\section*{Direct ion transmission to the bottom of a long trench}

\subsection*{A wrong attempt: every ion starts on the centre line}

\textbf{Lecturer:} O$_2^+$ ions with a directed energy of 400 eV enter a slit in a carbon mask. The slit has width $w$, depth $d$ and depth-to-width ratio $A=d/w=$ 30. We want the fraction $F$ of the entering ions that reaches the bottom without touching a sidewall. The attempt you are about to present is wrong, and so is its final number. Its treatment of the sideways spread is sound, so start there, with the premises.

\textbf{Student:} I take $x$ across the slit, $y$ along it and $z$ downwards. The slit is endless along $y$ and its sidewalls are vertical. The ion flux is uniform across the mouth. Inside the slit there are no forces and no collisions, so the paths are straight. An ion that touches a sidewall is absorbed. All ions have the same downward velocity $v_z$, with $E=Mv_z^2/2$. The transverse velocity $v_x$ does not depend on the entry position, and it has a Maxwellian distribution with temperature $T_i$, written in energy units:
\begin{equation}
f(v_x)=\sqrt{\frac{M}{2\pi T_i}}\,\exp\!\left(-\frac{Mv_x^2}{2T_i}\right).
\label{eq:maxwell}
\end{equation}
No value of $T_i$ is given, so I assume $T_i=$ 0.05 eV.

\textbf{Lecturer:} Then the numbers belong to this model, with that assumed temperature. How far does an ion drift sideways?

\textbf{Student:} The flight to the bottom takes the time $d/v_z$, so the sideways displacement is $v_xd/v_z$. In units of the slit width it is
\begin{equation}
u=\frac{v_x d}{v_z w}=A\,\frac{v_x}{v_z}.
\label{eq:u}
\end{equation}
The mean of $u$ is zero. With $\langle v_x^2\rangle=T_i/M$ and $v_z^2=2E/M$, its variance is
\begin{equation}
\langle u^2\rangle=A^2\,\frac{T_i/M}{2E/M}=\frac{A^2T_i}{2E}\equiv q^2 ,
\qquad q=A\sqrt{\frac{T_i}{2E}} .
\label{eq:q}
\end{equation}
So $u$ is normally distributed with standard deviation $q$:
\begin{equation}
g(u)=\frac{1}{q\sqrt{2\pi}}\,\exp\!\left(-\frac{u^2}{2q^2}\right).
\label{eq:g}
\end{equation}
The ion mass has cancelled. In our case $q=$ 0.237.

\textbf{Lecturer:} Does the motion along $y$ matter?

\textbf{Student:} No. It shifts the landing point along an endless slit and brings the ion no closer to a sidewall. Now I let the ions enter at the centre line. Each sidewall is half a width away, so an ion arrives if $|u|<1/2$:
\begin{equation}
F_{\mathrm c}=\int_{-1/2}^{1/2} g(u)\,du
=\mathrm{erf}\!\left(\frac{1}{2\sqrt2\,q}\right)
\qquad\mbox{(wrong as the slit's transmission)}.
\label{eq:wrong}
\end{equation}
The sidewalls are 2.11 standard deviations away, and I get $F_{\mathrm c}=$ 0.965.

\subsection*{The symptom: too few ions are lost}

\textbf{Lecturer:} Turn that into a loss. Your formula says that a fraction 0.0350 of the ions hits the sidewalls. Let us find a lower bound for the loss from your own premises. Write the entry position as $x=\xi w$, with $0<\xi<1$. Consider the ions that enter within a distance $qw$ of the left sidewall.

\textbf{Student:} The flux is uniform, so they are a fraction $q$ of all ions.

\textbf{Lecturer:} Suppose that such an ion has $u<-q$. Its straight path would end at $\xi+u<0$, beyond the left sidewall, so it is absorbed on the way. What is the probability of $u<-q$?

\textbf{Student:} That is a normal variable more than one standard deviation below its mean, so the probability is $\frac12\,\mathrm{erfc}(1/\sqrt2)$.

\textbf{Lecturer:} The right sidewall has a strip of the same width with the same loss. Since $q<1/2$ here, the two strips do not overlap, and their losses add:
\begin{equation}
1-F\;\ge\; 2q\cdot\frac12\,\mathrm{erfc}\!\left(\frac{1}{\sqrt2}\right)
=q\,\mathrm{erfc}\!\left(\frac{1}{\sqrt2}\right).
\label{eq:bound}
\end{equation}
The right-hand side is 0.0753.

\textbf{Student:} I left out the ions that enter between the strips. Could they make up for this loss?

\textbf{Lecturer:} An ion that enters between the strips can be lost or can arrive, but it cannot bring back an ion that has been absorbed. Its contribution to the loss is zero or positive, so the bound stands. Your loss of 0.0350 lies below it. The answer contradicts the premises from which it was meant to follow.

\textbf{Student:} Yet my formula has sensible limits. For $q\to0$ it gives complete transmission. For $q\to\infty$ the density $g$ tends to $1/(q\sqrt{2\pi})$ across the whole interval of length 1, so $F_{\mathrm c}$ approaches $1/(q\sqrt{2\pi})$.

\textbf{Lecturer:} Both statements are true of your formula. We shall find that the mended formula has the same two limits, so they cannot expose this mistake. The bound on the loss at finite $q$ does expose it.

\subsection*{The faulty line}

\textbf{Student:} Then which line is at fault? The integral in (\ref{eq:wrong}) is correct.

\textbf{Lecturer:} The integral is correct, but the condition $|u|<1/2$ in front of it is not the condition for the ions of this problem. An ion that enters at $\xi$ arrives if
\begin{equation}
0<\xi+u<1 .
\label{eq:condition}
\end{equation}
This condition on the end point suffices. A straight path whose two ends lie between the sidewalls stays between them, and a path whose end lies outside must cross one. You replaced $\xi$ by $1/2$ for every ion, although the premise says that $\xi$ is uniform between 0 and 1.

\textbf{Student:} But $1/2$ is the mean of $\xi$, and the slit is symmetric. An ion to the left of the centre has less room on its left and more on its right. Should the two effects not cancel?

\textbf{Lecturer:} Calculate the probability of arrival for a fixed entry position. Integrating $g$ from $-\xi$ to $1-\xi$ gives
\begin{equation}
P(\xi)=\frac12\left[\mathrm{erf}\!\left(\frac{\xi}{\sqrt2\,q}\right)
+\mathrm{erf}\!\left(\frac{1-\xi}{\sqrt2\,q}\right)\right].
\label{eq:P}
\end{equation}
At the centre this is your $F_{\mathrm c}$. At the edge of the mouth it is $P(0)=\frac12\,\mathrm{erf}(1/(\sqrt2\,q))$, which is 0.500 here. Now differentiate twice:
\begin{equation}
P''(\xi)=-\frac{1}{q^3\sqrt{2\pi}}\left[\xi\,e^{-\xi^2/(2q^2)}
+(1-\xi)\,e^{-(1-\xi)^2/(2q^2)}\right].
\label{eq:concave}
\end{equation}

\textbf{Student:} The bracket is positive for $0<\xi<1$, so $P$ is strictly concave.

\textbf{Lecturer:} By Jensen's inequality, the mean of a strictly concave function over a spread of positions is smaller than its value at the mean position. The room gained on the far side does not make up for the room lost on the near side. Therefore
\begin{equation}
F=\int_0^1P(\xi)\,d\xi\;<\;P(1/2)=F_{\mathrm c}
\label{eq:jensen}
\end{equation}
for any finite $q>0$. The centre line is the best place to enter, and you gave that place to every ion.

\subsection*{The mended derivation}

\textbf{Student:} So I must integrate (\ref{eq:P}) over $\xi$. That means integrating error functions.

\textbf{Lecturer:} You can avoid that by changing the order. Fix the displacement $u$ first, and ask which entry positions let the ion arrive.

\textbf{Student:} For $u>0$, condition (\ref{eq:condition}) requires $0<\xi<1-u$. For $u<0$ it requires $-u<\xi<1$. In both cases the allowed interval has length $1-|u|$, provided that $|u|<1$. For $|u|\ge1$ no entry position works.

\textbf{Lecturer:} Since $\xi$ is uniform and independent of $u$, that length is the probability of arrival at given $u$. Weight it with $g$.

\textbf{Student:} Then
\begin{equation}
F=\int_{-1}^{1}(1-|u|)\,g(u)\,du
=\int_{-1}^{1}g(u)\,du-2\int_0^1u\,g(u)\,du .
\label{eq:right}
\end{equation}
The first integral is
\begin{equation}
\int_{-1}^{1}g(u)\,du=\mathrm{erf}\!\left(\frac{1}{\sqrt2\,q}\right).
\label{eq:first}
\end{equation}
For the second I use that $u\,e^{-u^2/(2q^2)}$ is the derivative of $-q^2e^{-u^2/(2q^2)}$:
\begin{equation}
2\int_0^1u\,g(u)\,du
=\frac{2}{q\sqrt{2\pi}}\;q^2\left(1-e^{-1/(2q^2)}\right)
=q\sqrt{\frac{2}{\pi}}\left(1-e^{-1/(2q^2)}\right).
\label{eq:second}
\end{equation}
The difference is
\begin{equation}
F=\mathrm{erf}\!\left(\frac{1}{\sqrt2\,q}\right)
-q\sqrt{\frac{2}{\pi}}\left(1-e^{-1/(2q^2)}\right),
\qquad q=A\sqrt{\frac{T_i}{2E}} .
\label{eq:result}
\end{equation}

\textbf{Lecturer:} With $q=$ 0.237 this gives $F=$ 0.811. The loss is 0.189, which satisfies the bound (\ref{eq:bound}).

\textbf{Student:} One thing bothers me. The error function in (\ref{eq:result}) has twice the argument of mine, so it is larger. How can the result be smaller?

\textbf{Lecturer:} The larger error function counts all ions with $|u|<1$, as if each of them arrived. The second term removes those that entered too close to the sidewall towards which they drift. Inequality (\ref{eq:jensen}) guarantees that the difference falls below your value.

\textbf{Student:} But my formula also misses some ions. With a displacement between half a width and a full width, an ion from the centre line is lost, while an ion that starts near the opposite sidewall can still arrive.

\textbf{Lecturer:} Then put both mistakes into one balance. For $|u|<1/2$ you counted a probability of 1 instead of $1-|u|$, which is too much by $|u|$. For $1/2<|u|<1$ you counted 0 instead of $1-|u|$, which is too little. Hence
\begin{equation}
F_{\mathrm c}-F=2\int_0^{1/2}u\,g(u)\,du-2\int_{1/2}^{1}(1-u)\,g(u)\,du .
\label{eq:balance}
\end{equation}
In our case the first term is 0.169 and the second is 0.0145.

\textbf{Student:} Can the second term win at some other $q$?

\textbf{Lecturer:} Substitute $1-u$ for $u$ in the second integral:
\begin{equation}
F_{\mathrm c}-F=2\int_0^{1/2}u\,\bigl[g(u)-g(1-u)\bigr]\,du .
\label{eq:sign}
\end{equation}
For $0<u<1/2$ we have $u<1-u$, and $g$ falls with growing distance from zero. The bracket is therefore positive. This confirms the sign of the error without Jensen's inequality.

\textbf{Student:} And the two limits that you promised?

\textbf{Lecturer:} For $q\to0$ the error function in (\ref{eq:result}) tends to 1 and the second term to 0, so $F\to1$. For $q\to\infty$ the density in (\ref{eq:right}) tends to $1/(q\sqrt{2\pi})$ on the whole interval, and the integral of $1-|u|$ from $-1$ to 1 equals 1. So $F$ approaches $1/(q\sqrt{2\pi})$, as your formula does.

\subsection*{The size of the error}

\textbf{Student:} Then how much did the centre line cost me in the carbon slit?

\textbf{Lecturer:} At 400 eV, $A=$ 30 and the assumed $T_i=$ 0.05 eV, you have
\begin{equation}
F_{\mathrm c}-F=F_{\mathrm c}\mbox{ (0.965)}-F\mbox{ (0.811)}=\mbox{0.154} .
\label{eq:error}
\end{equation}
Relative to the mended value, the transmission is too high by 19.0\%. The loss to the sidewalls is too low by a factor of 5.40.

\textbf{Student:} The factor for the loss is more striking than the error in the transmission. Is there a reason?

\textbf{Lecturer:} Look at small $q$. In (\ref{eq:result}) the exponential and the deviation of the error function from 1 vanish faster than any power of $q$, which leaves
\begin{equation}
1-F\simeq q\sqrt{\frac{2}{\pi}}\qquad(q\to0).
\label{eq:smallq}
\end{equation}
Your loss is $\mathrm{erfc}(1/(2\sqrt2\,q))$, which itself vanishes faster than any power of $q$. So the ratio of the true loss to yours grows without limit as $q\to0$. The ions that enter next to a sidewall produce the linear term, and the centre-line picture contains no such ions.

\textbf{Student:} All of this rests on a temperature that we assumed. Would another choice rescue my formula?

\textbf{Lecturer:} The sign of the error is fixed by (\ref{eq:sign}) for any $T_i>0$. Its size depends on $T_i$ through $q$. Here are the results with two further assumed temperatures, at the same energy and the same $A$:

\begin{center}
\begin{tabular}{ccccc}
$T_i$ (eV) & $q$ & $F$ & $F_{\mathrm c}$ (wrong) & $F_{\mathrm c}-F$ \\
\hline
0.02 & 0.150 & 0.880 & 0.999 & 0.119 \\
0.05 & 0.237 & 0.811 & 0.965 & 0.154 \\
0.2 & 0.474 & 0.628 & 0.708 & 0.0806 \\
\end{tabular}
\end{center}

\textbf{Student:} Suppose that I want a transmitted fraction of 0.9 and can change the ion energy. Does the slip alter the decision?

\textbf{Lecturer:} Keep $A$ and $T_i=$ 0.05 eV fixed. Write $u=qn$, where $n$ is a standard normal variable. An ion with given $n$ arrives with probability $1-q|n|$, or zero if that is negative. This probability does not rise when $q$ grows, and for small enough nonzero $|n|$ it falls, so $F$ decreases with $q$ and increases with $E$. The required energy then follows from the value $q_*$ at which $F$ reaches the target:
\begin{equation}
E_*=\frac{A^2T_i}{2q_*^2}.
\label{eq:energy}
\end{equation}

\textbf{Student:} From my formula I find $q_*=$ 0.304 and $E_*=$ 243 eV. From (\ref{eq:result}) I find $q_*=$ 0.125 and $E_*=$ 1430 eV.

\textbf{Lecturer:} The wrong formula says that 400 eV is more than enough. The mended one says that it is too little. In this model the slip reverses the decision.

The plot below shows both transmitted fractions against the ion energy, with $A=$ 30 and $T_i=$ 0.05 eV held fixed. The wrong curve crosses the target of 0.9 to the left of the present energy of 400 eV, and the mended curve crosses it to the right.

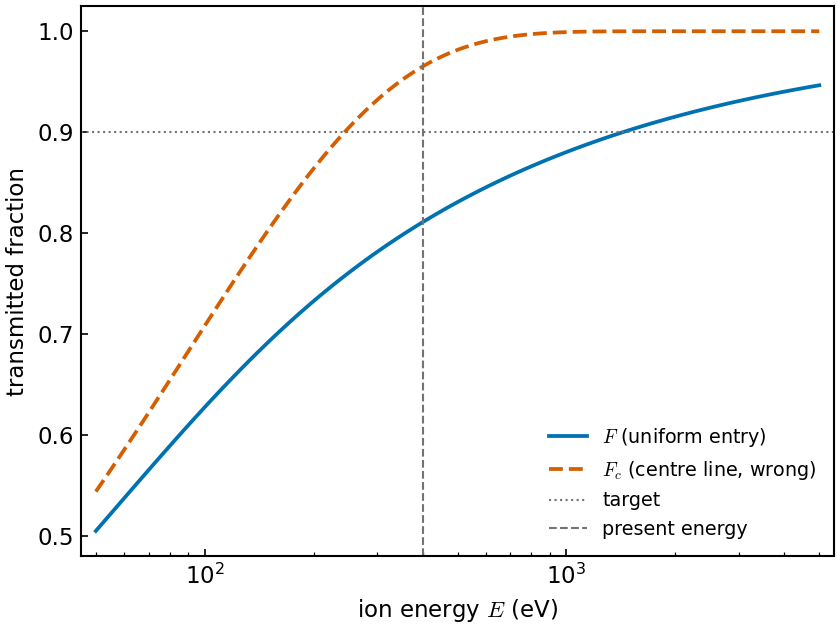

\textbf{Student:} So the result to keep is (\ref{eq:result}), under the premises of uniform entry, one downward velocity, a Maxwellian transverse velocity, straight paths and absorbing vertical sidewalls. The arrival probability has to be averaged over the uniformly distributed entry positions, and the mean position may not be put in beforehand.